# Probe delay for detecting magnetic two-electron interactions in Pr³⁺

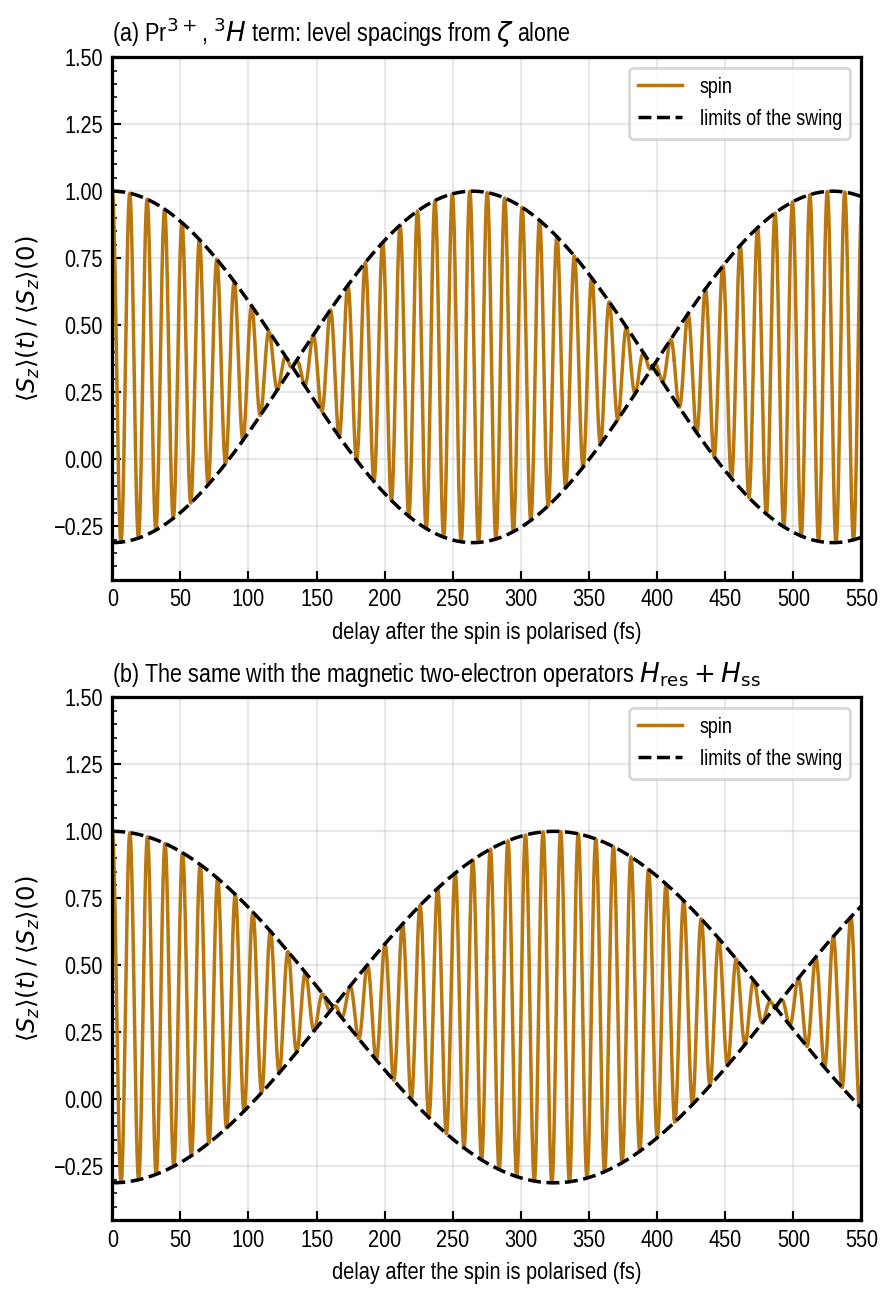

**Figure 1.** Spin polarisation of a free Pr³⁺ ion (³H term), relative to its initial value, after the spin alone is polarised. Level spacings are from a non-relativistic Hartree–Fock model with term mixing: (a) spin–orbit constant $\zeta$ only; (b) with residual spin–orbit ($H_{\rm res}$) and spin–spin ($H_{\rm ss}$) interactions between the 4f electrons added. Oscillation weights are those of pure ³H; damping is omitted.

To detect the magnetic two-electron interactions, we would place the probe at the second waist of panel (b), near 485 fs. There the full model predicts an almost steady spin, whereas at the same delay in panel (a) the dashed limits are still separated by more than three quarters of their initial distance. The first waists are a poorer choice: they lie closer together, and neither coincides with a comparably wide swing in the other panel. The scan should cover one fast cycle, about 13 fs, with a time response well below that period. A slower detector would average both signals towards the same constant level, the height at which the waists sit.

The sensitivity comes from beating between two nearly equal level spacings, $J=4$ to 5 and $J=5$ to 6. Their difference in wavenumber follows from the first-waist delay $t_w$ as $1/(2ct_w)$, with $c$ the speed of light, and is about 126 cm⁻¹ in (a) and 103 cm⁻¹ in (b). The added interactions change the individual spacings by only 0.4% and 1.2%, but their difference by nearly a fifth.

The 485 fs setting belongs to this model. Its $\zeta$ of 906 cm⁻¹ exceeds the roughly 750–770 cm⁻¹ fitted to spectra, so the delay must be recalculated with realistic parameters before an experiment. Because $\zeta$ and the Coulomb repulsion also move the waists, both must be known independently before a shift can be assigned to the two-electron interactions.